\section*{Fowler--Nordheim exponent for the Franz two-band dispersion}

\paragraph{1. On the statement.}
An electron enters a gate oxide from a silicon electrode at $x=0$, at an energy $\phi$ below the oxide conduction edge. The field has magnitude $F$, the elementary charge is $q>0$, and transverse momentum is zero. The depth below the edge is $E(x)=\phi-qFx$, so the electron leaves the barrier at $x=\phi/(qF)$. Inside the gap the Franz dispersion is
\begin{equation}
\kappa^2=\frac{2m}{\hbar^2}\,E\left(1-\frac{E}{E_g}\right),\qquad 0<E<E_g ,
\label{franz}
\end{equation}
with $m$ the mass at the conduction edge. Put $u=\phi/E_g$ with $0<u<1$, and
\begin{equation}
\Lambda=\frac{\sqrt{2m}\,E_g^{3/2}}{\hbar qF}.
\label{lambda}
\end{equation}
The result to be derived is
\begin{equation}
\ln T=-\frac{\Lambda}{2}\left[\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)}\right].
\label{result}
\end{equation}
Here $\ln T$ denotes the part of the logarithm proportional to $1/F$; prefactors of $T$ are left out.

\subsection*{First derivation: the barrier integral}

\paragraph{2. On the change from $x$ to $E$.}
In the WKB approximation the amplitude falls by $\exp(-\int\kappa\,dx)$, and $T$ is its square. Since $dx=-dE/(qF)$, exchanging the limits removes the minus sign:
\begin{equation}
\ln T=-2\int_0^{\phi/(qF)}\kappa\,dx
=-\frac{2}{qF}\int_0^{\phi}\kappa(E)\,dE
=-2\Lambda\int_0^u\sqrt{s(1-s)}\,ds ,
\label{action}
\end{equation}
where $s=E/E_g$.

\paragraph{3. On ``an elementary integral''.}
Set $s=\sin^2\theta$ and $\theta_u=\arcsin\sqrt u$. Then $ds=2\sin\theta\cos\theta\,d\theta$, and
\begin{equation}
\int_0^u\sqrt{s(1-s)}\,ds
=\frac12\int_0^{\theta_u}\sin^2 2\theta\,d\theta
=\frac{\theta_u}{4}-\frac{\sin4\theta_u}{16}.
\end{equation}
Because $\sin4\theta_u=4\sin\theta_u\cos\theta_u(1-2\sin^2\theta_u)$, the right side is one quarter of the bracket in \eqref{result}. Multiplication by $-2\Lambda$ gives \eqref{result}.

\subsection*{Second derivation: the two-band wave equation}

\paragraph{4. On where the dispersion comes from.}
Let $a$ and $b$ be the conduction and valence envelopes, coupled by $\hbar v k$ with $k=-i\,d/dx$:
\begin{equation}
Ea-i\hbar v\,b'=0,\qquad (E-E_g)b-i\hbar v\,a'=0 .
\end{equation}
For constant $E$ and $k=i\kappa$ the determinant vanishes when $\hbar^2v^2\kappa^2=E(E_g-E)$. This is \eqref{franz} if $v^2=E_g/(2m)$. In the field, write $b=i\beta$ and use $s$ as the variable:
\begin{equation}
\frac{da}{ds}=\Lambda(1-s)\beta,\qquad \frac{d\beta}{ds}=\Lambda s\,a .
\end{equation}

\paragraph{5. On reducing the pair to one equation.}
Let $y=2s-1$, $\mu=\Lambda/4$ and $h_\pm=(a+\beta)\pm i(a-\beta)$. Then
\begin{equation}
\frac{dh_+}{dy}=\mu(h_--iyh_+),\qquad \frac{dh_-}{dy}=\mu(h_++iyh_-).
\label{pair}
\end{equation}
With $h_+=e^{-i\mu y^2/2}w$, the first equation gives $h_-=e^{-i\mu y^2/2}w'/\mu$, the prime now meaning $d/dy$. The second becomes
\begin{equation}
w''-2i\mu y\,w'-\mu^2w=0 .
\label{hermite}
\end{equation}
The current is $2v\,\mathrm{Re}(a^*b)=(v/4)\,j$ with $j=|h_-|^2-|h_+|^2$, and \eqref{pair} makes $j$ independent of $y$.

\paragraph{6. On solving it by a contour integral.}
Take
\begin{equation}
w(y)=\int_C\frac{dp}{p}\,e^{\mu\Phi},\qquad
\Phi=yp+\frac{i p^2}{4}-\frac i2\ln p .
\label{contour}
\end{equation}
Inserted in \eqref{hermite}, the integrand becomes $-2i\mu\,d(e^{\mu\Phi})/dp$, so \eqref{contour} is a solution if $e^{\mu\Phi}$ vanishes at both ends. Let $C$ be a line of slope 1 in the complex plane, run from lower left to upper right and passing below $p=0$, with $-3\pi/4<\arg p<\pi/4$. For $p=X+iY$,
\begin{equation}
\mathrm{Re}\,\Phi=yX-\tfrac12XY+\tfrac12\arg p ,
\end{equation}
which tends to $-\infty$ at both ends. All such lines give the same $w$, since no singularity lies between them. The condition $\Phi'(p)=0$ reads $p^2-2iyp-1=0$.

\paragraph{7. On the outgoing wave.}
Beyond the barrier $y<-1$. Choose the saddle $p=-iP$ with $y=-(P+1/P)/2$ and $P^2\ge2$. On the line $p=-iP+(1+i)r$, with $r$ real,
\begin{equation}
\frac{d\,\mathrm{Re}\,\Phi}{dr}
=-\frac{r\left[2Pr^2-(2P^2-1)r+P^3-P\right]}{P|p|^2}.
\end{equation}
The bracket has discriminant $1+4P^2-4P^4<0$ and is positive, so $r=0$ is the single maximum. For large $\mu$ this one saddle gives one travelling wave. There $|h_-|/|h_+|\to P>1$, hence $j>0$ and the wave moves away from the electrode. At the saddle $\mathrm{Re}\,\Phi=-\pi/4$, so
\begin{equation}
\frac{\ln j}{\mu}\to-\frac{\pi}{2}.
\label{out}
\end{equation}

\paragraph{8. On the amplitude at the entry.}
At $s=u$ write $y_u=2u-1=\sin\chi$ and $c=\cos\chi>0$. The saddle is $p=e^{i\chi}$. On the line $p=e^{i\chi}+(1+i)r$,
\begin{equation}
\frac{d\,\mathrm{Re}\,\Phi}{dr}
=-\frac{r\left[2r^2+(3c+y_u)r+2c^2\right]}{|p|^2}.
\end{equation}
For $-7c<y_u<c$ the bracket is positive, and the line passes below $p=0$. The saddle is then the single maximum, and
\begin{equation}
\frac{\ln|h_+|^2}{\mu}\to2\,\mathrm{Re}\,\Phi(e^{i\chi})=\chi+\sin\chi\cos\chi .
\label{in}
\end{equation}

\paragraph{9. On matching to the electrode.}
Let $A$ and $B$ be the incident and reflected amplitudes, normalised so that $|A|^2-|B|^2=j$. Assume that an invertible linear map, independent of $F$, connects them to $h_\pm$ at the entry. There $h_-/h_+\to e^{i\chi}$ has modulus one, so $j/|h_+|^2\to0$. If $A/h_+$ tended to zero, $B/h_+$ would do so too, against invertibility. Thus $|A|^2$ has the exponent \eqref{in}. From $T=j/|A|^2$ and \eqref{out},
\begin{equation}
\frac{\ln T}{\mu}\to-\left[\frac{\pi}{2}+\chi+\sin\chi\cos\chi\right].
\end{equation}
Now $\sin\chi=-\cos2\theta_u$ gives $\chi=2\theta_u-\pi/2$ and $\cos\chi=\sin2\theta_u$. The bracket equals $2\theta_u-\sin2\theta_u\cos2\theta_u$, which is twice the bracket in \eqref{result}. With $\mu=\Lambda/4$, \eqref{result} follows again.

\subsection*{Limit and numbers}

\paragraph{10. On recovering the parabolic formula.}
For small $u$ the bracket in \eqref{result} begins with $(8/3)u^{3/2}$. Hence, as $E_g\to\infty$ at fixed $\phi$ and $m$,
\begin{equation}
\ln T\to-\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF}.
\label{parabolic}
\end{equation}
At finite $E_g$ the factor $1-E/E_g$ lowers $\kappa$ throughout the barrier, so \eqref{result} is smaller in magnitude than \eqref{parabolic}.

\paragraph{11. On putting in numbers.}
Consider a model gate oxide with assumed barrier $\phi$ = 3 eV, assumed gap $E_g$ = 9 eV and assumed mass $m$ = 0.5 $m_e$, at a field of 10 MV/cm. Then $u$ = 0.333, $\Lambda$ = 97.8, and the barrier is 3 nm wide at the entry energy. Equation \eqref{result} gives $\ln T$ = −22.4, while \eqref{parabolic} gives −25.1. The ratio of the two exponential factors, Franz to parabolic, is 14.6. These values belong to the model. Its $u$ satisfies the condition of comment 8.

$\ln T$ from \eqref{result} and from \eqref{parabolic} is plotted against the barrier $\phi$, with $E_g$ = 9 eV, $m$ = 0.5 $m_e$ and a field of 10 MV/cm held fixed. The two curves merge at small $\phi$, and the parabolic one falls increasingly below the Franz one as $\phi$ grows.

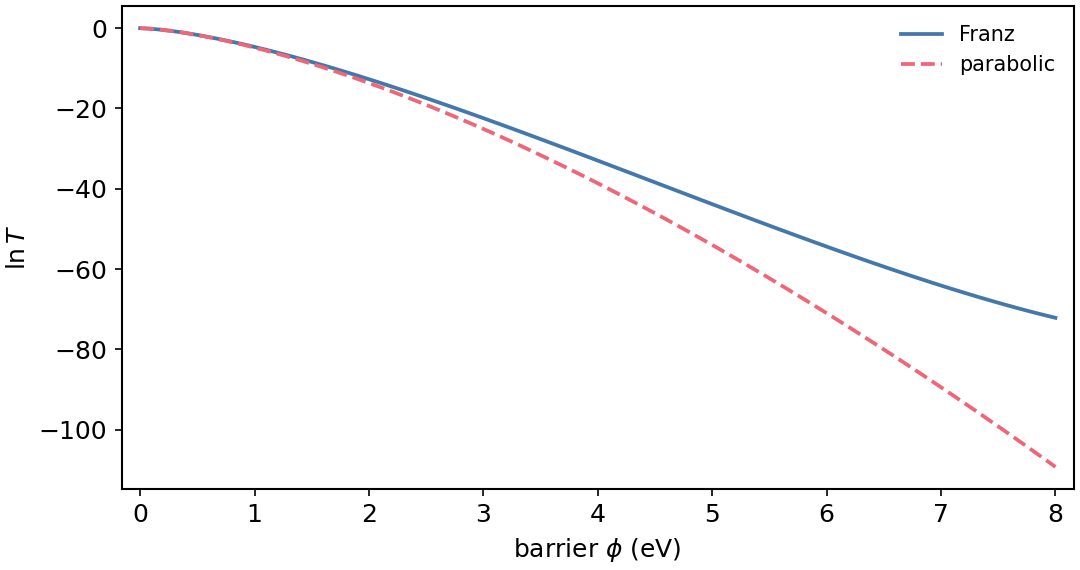

\subsection*{What each route assumes}

\paragraph{12. On the common premises.}
Both routes take a uniform field, a sharp entry plane, zero transverse momentum, no image force and no scattering. The oxide is thicker than $\phi/(qF)$.

\paragraph{13. On the first route.}
It assumes the WKB decay factor and the dispersion \eqref{franz} at each local depth. It needs no wave equation behind that dispersion, and it covers $0<u<1$.

\paragraph{14. On the second route.}
It assumes the two-band wave equation, with constant $v$ and $E_g$, and a uniform field that continues past the barrier to the region of comment 7. It replaces the WKB factor by the limit $\mu\to\infty$, that is, $F\to0$ with $u$, $m$ and $E_g$ fixed. It also assumes the matching map of comment 9 and, for the line used here, $-7c<y_u<c$ with $y_u=2u-1$ and $c=2\sqrt{u(1-u)}$.